# The electron operator of a ν = 1 edge, checked with five orbitals

Dear colleague,

An electron leaving a $\nu=1$ edge can be described by removing a fermion, or by lowering the charge by one and shaking up the density waves. The two descriptions are the same operator. I prove this below, then work out a block of that operator with five orbitals and two density modes, small enough to check by hand.

## Conventions

Take one chiral, spin-polarised branch on a closed edge of length $L$, with periodic boundary conditions. The orbitals have wave numbers $k=2\pi n/L$, where $n$ runs over all integers, and

$$\psi(x)=\frac{1}{\sqrt L}\sum_n z^n c_n,\qquad z=e^{2\pi i x/L},\qquad \{c_n,c_{n'}^\dagger\}=\delta_{nn'} .$$

The reference state $|N\rangle$ has every orbital $n\le N$ filled and the others empty. Thus $N$ counts electrons relative to $|0\rangle$. The signs are fixed by $|N\rangle=c_N^\dagger|N-1\rangle$; in excited states, too, creation operators stand with the highest orbital on the left. The *level* $\ell$ of a state is the total upward shift of the orbital numbers relative to $|N\rangle$. Matrix elements are taken between superpositions of finitely many states of finite level.

For $q=2\pi m/L$ with $m=1,2,\dots$, so that $n_q=m$, define

$$b_m=\frac{1}{\sqrt m}\sum_n c_{n-m}^\dagger c_n .$$

With $\hat n_n=c_n^\dagger c_n$, the commutator of equal modes is

$$[b_m,b_m^\dagger]=\frac1m\sum_n(\hat n_{n-m}-\hat n_n)=1,$$

because the sum telescopes between filled orbitals far below and empty ones far above. For different modes the terms cancel, and likewise $[b_m,b_{m'}]=0$. Every downward move out of $|N\rangle$ is blocked, so $b_m|N\rangle=0$.

The bosons therefore create orthonormal states on each $|N\rangle$. At level $\ell$ these states are labelled by the partitions of $\ell$, and so are the fermion states. The numbers agree, hence the boson states form a complete basis of each charge sector.

Now define $F$ by $F|N\rangle=|N-1\rangle$ and by commutation with all $b_m$ and $b_m^\dagger$. It maps an orthonormal basis one-to-one onto itself, so it is unitary. This is the Klein factor.

## The formula and its proof

The claim is

$$\psi(x)=\frac{F}{\sqrt L}\,z^{N}e^{A}e^{B},\qquad A=-\sum_{m\ge1}\frac{z^{-m}}{\sqrt m}\,b_m^\dagger,\qquad B=\sum_{m\ge1}\frac{z^{m}}{\sqrt m}\,b_m .$$

In $z^N=e^{2\pi iNx/L}$, $N$ is the number operator. It stands to the right of $F$ and reads the charge before the electron leaves. The equation is meant for matrix elements between states of finite level.

Two commutators are needed. From $[c_{n-m}^\dagger c_n,c_p]=-\delta_{p,n-m}c_n$ and its counterpart for upward moves,

$$[b_m,\psi]=-\frac{z^{-m}}{\sqrt m}\,\psi,\qquad [b_m^\dagger,\psi]=-\frac{z^{m}}{\sqrt m}\,\psi .$$

**Step 1.** Apply the first commutator to $|N\rangle$. Since $b_m|N\rangle=0$, the vector $\psi|N\rangle$ obeys $b_m\psi|N\rangle=-m^{-1/2}z^{-m}\psi|N\rangle$ for every $m$. Repeated use of this relation gives all its components in the boson basis from the one along $|N-1\rangle$. They are those of a coherent state:

$$\psi|N\rangle=\Lambda_N\,e^{A}|N-1\rangle,\qquad \Lambda_N=\langle N-1|\psi|N\rangle=\frac{z^N}{\sqrt L}.$$

**Step 2.** The second commutator says $\psi\,b_m^\dagger=(b_m^\dagger+m^{-1/2}z^m)\,\psi$. The exponential $e^B$ produces the same shift, $e^Bb_m^\dagger=(b_m^\dagger+m^{-1/2}z^m)\,e^B$. For any polynomial $f$ in the creation operators it follows, with $e^B|N-1\rangle=|N-1\rangle$, that

$$\psi f(b^\dagger)|N\rangle=\Lambda_N\,e^Ae^B f(b^\dagger)|N-1\rangle .$$

The vectors $f(b^\dagger)|N\rangle$ span the sector. Writing $|N-1\rangle=F|N\rangle$ and moving $F$ to the left gives the formula.

## The smallest model with two modes

Let the electron leave the sector $N=1$ and arrive in $N=0$, and keep levels 0, 1 and 2 on both sides. Level 2 is the lowest at which mode 2 appears and at which mode 1 can be doubly occupied. The orbitals $n=-1,0,1,2,3$ suffice, since those below stay filled. Removing an electron from one of them would lead to level 3 or higher.

Listing the occupied orbitals among the five, the states are:

| Level | Sector $N=1$ | Sector $N=0$ |
|---|---|---|
| 0 | {1, 0, −1} | {0, −1} |
| 1 | {2, 0, −1} | {1, −1} |
| 2, first | {3, 0, −1} | {2, −1} |
| 2, second | {2, 1, −1} | {1, 0} |

**Fermion calculation.** Removing orbital $n$ gives $z^n$, with a minus sign for each occupied orbital above it. With initial states as columns and final states as rows, in the order of the table,

$$\sqrt L\,\psi_{\rm f}=\begin{pmatrix} z&z^2&z^3&0\\-1&0&0&z^2\\0&-1&0&-z\\z^{-1}&0&0&0\end{pmatrix}.$$

**Change of basis.** Acting with the creation operators on $|N\rangle$ gives $b_1^\dagger|N\rangle$ as the level-1 state. At level 2, call the two fermion states $|\alpha\rangle$ (first) and $|\beta\rangle$ (second). Then

$$\frac{(b_1^\dagger)^2}{\sqrt2}|N\rangle=\frac{|\alpha\rangle+|\beta\rangle}{\sqrt2},\qquad b_2^\dagger|N\rangle=\frac{|\alpha\rangle-|\beta\rangle}{\sqrt2}.$$

The minus sign arises because one electron jumps over another.

**Boson calculation.** Order the basis as no boson, one in mode 1, two in mode 1, one in mode 2. Within the kept levels,

$$b_1=\begin{pmatrix}0&1&0&0\\0&0&\sqrt2&0\\0&0&0&0\\0&0&0&0\end{pmatrix},\qquad b_2=\begin{pmatrix}0&0&0&1\\0&0&0&0\\0&0&0&0\\0&0&0&0\end{pmatrix}.$$

The truncation costs nothing here. The factor $e^B$ acts first and lowers the level, and $e^A$ then raises it. A path that ends at level 2 or below has therefore never been higher than level 2. Both exponents have vanishing third power in this space, so each exponential stops at its quadratic term. Multiplying out $z\,e^Ae^B$ yields

$$\sqrt L\,\psi_{\rm b}=\begin{pmatrix} z&z^2&\frac{z^3}{\sqrt2}&\frac{z^3}{\sqrt2}\\-1&0&\frac{z^2}{\sqrt2}&-\frac{z^2}{\sqrt2}\\\frac{1}{\sqrt2\,z}&-\frac1{\sqrt2}&-\frac z2&\frac z2\\-\frac1{\sqrt2\,z}&-\frac1{\sqrt2}&-\frac z2&\frac z2\end{pmatrix}.$$

Rotating the fermion matrix with the change of basis above gives this same matrix, entry by entry and for every $x$.

Two cancellations show how the boson form reproduces the removal of a single electron. The level-1 to level-1 element vanishes: the unshaken term $+1$ cancels the term $-1$ in which one boson is absorbed and another emitted. In the first column, the level-2 part is

$$\frac{1}{\sqrt2\,z}\left(\frac{(b_1^\dagger)^2}{\sqrt2}-b_2^\dagger\right)|0\rangle=\frac1z|\beta\rangle .$$

The two modes interfere so that $|\alpha\rangle$ drops out. That is required, because $|\alpha\rangle$ cannot be reached from the filled state by removing one electron.

## Numbers

Take an edge of length 5000 nm and remove the electron at $x=$ 700 nm. The phase $2\pi x/L$ is 0.880 rad. The table lists elements of $\sqrt L\,\psi$ in the boson basis. The fermion columns come from removing electrons from the five orbitals, the boson columns from the exponentials.

| Element | Fermion, real | Fermion, imaginary | Boson, real | Boson, imaginary |
|---|---|---|---|---|
| $z$ | 0.637 | 0.771 | 0.637 | 0.771 |
| $z^2$ | −0.187 | 0.982 | −0.187 | 0.982 |
| $z^3/\sqrt2$ | −0.620 | 0.341 | −0.620 | 0.341 |
| $1/(\sqrt2\,z)$ | 0.451 | −0.545 | 0.451 | −0.545 |
| $z/2$ | 0.319 | 0.385 | 0.319 | 0.385 |

For an energy scale, add free electrons with linear dispersion and an assumed velocity $v=$ 10⁵ m/s. Each level then costs $hv/L=$ 0.0827 meV, and level 2 lies 0.165 meV above $|0\rangle$. These energies belong to the model; the operator formula itself does not contain $v$.

## From three levels to all levels

Start from $|N\rangle$ and let $w_\ell$ be $L$ times the summed squared matrix elements of $\psi$ into level $\ell$. In the small model the first column gives $w_0=w_1=1$ and $w_2=\tfrac12+\tfrac12=1$. The general formula gives, with $r_m$ bosons in mode $m$,

$$\sum_\ell w_\ell t^\ell=\prod_{m\ge1}\sum_{r_m\ge0}\frac{1}{r_m!}\left(\frac{t^m}{m}\right)^{r_m}=\exp\sum_{m\ge1}\frac{t^m}{m}=\frac1{1-t},\qquad 0\le t<1 .$$

So $w_\ell=1$ at every level. The fermion picture agrees: level $\ell$ is reached by removing the single orbital $n=N-\ell$. If mode 2 were left out, $w_2$ would fall to $\tfrac12$.

$t$ is varied in the plot of the generating function $\sum_\ell w_\ell t^\ell$, which is shown with all modes and with only the lowest one, two or three modes kept. The curves nearly coincide at small $t$ and separate as $t$ grows and the higher levels gain weight. Each added mode brings the sum closer to the full result $1/(1-t)$.

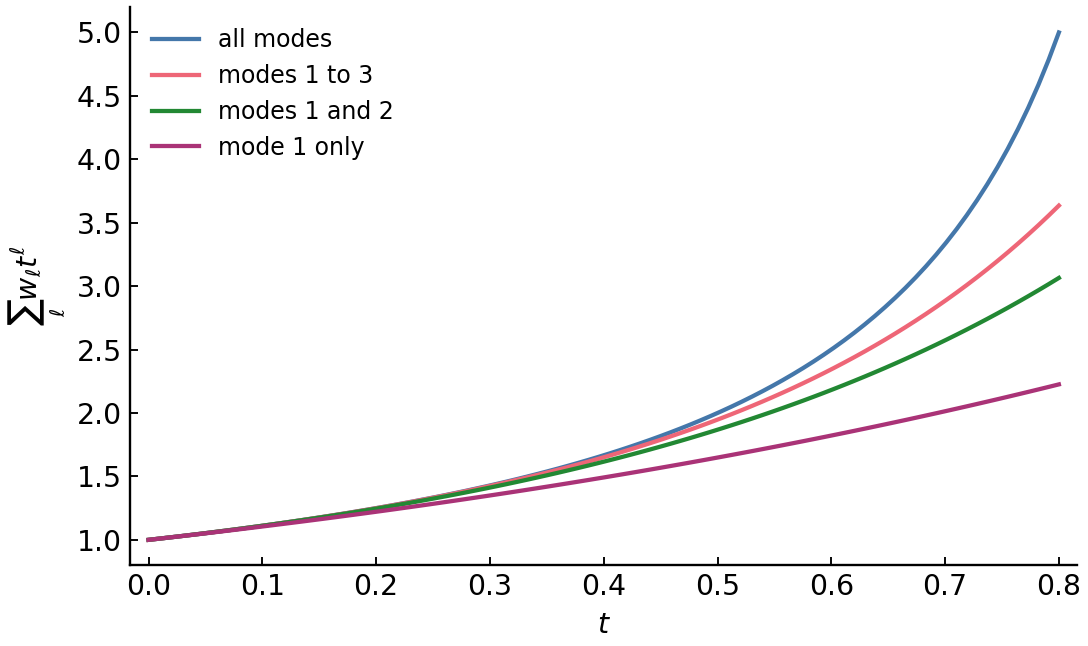

## What the Klein factor does

Every $b_m$ and $b_m^\dagger$ conserves $N$. No function of them connects $N=1$ to $N=0$, so $F$ is needed even in the smallest model.

On a single edge, however, $F$ does not supply the fermion sign. Let $z_x$ and $z_y$ belong to two positions. Moving $z_x^N$ past the second $F$ gives $1/z_x$. Reordering the exponentials gives $\exp[-\sum_m (z_x/z_y)^m/m]=1-z_x/z_y$, understood as a power series ordered by the level of the intermediate state. Together,

$$\psi(x)\psi(y)=\frac{F^2}{L}\left(\frac1{z_x}-\frac1{z_y}\right)(z_xz_y)^N e^{A_x+A_y}e^{B_x+B_y}.$$

The bracket changes sign under exchange of $x$ and $y$, and all other factors are symmetric. Hence the two electron operators anticommute, and $\psi(x)^2=0$.

With two edges, labelled 1 and 2, the bosons of one commute with those of the other and supply no sign between them. The Klein factors must do it. Build $|N_1,N_2\rangle$ with the creation operators of edge 1 to the left of those of edge 2. Then

$$F_1|N_1,N_2\rangle=|N_1-1,N_2\rangle,\qquad F_2|N_1,N_2\rangle=(-1)^{N_1}|N_1,N_2-1\rangle .$$

Applying them in both orders gives $F_1F_2=-F_2F_1$, and in the same way $F_1F_2^\dagger=-F_2^\dagger F_1$. With these signs, the electron operators of the two edges anticommute as well.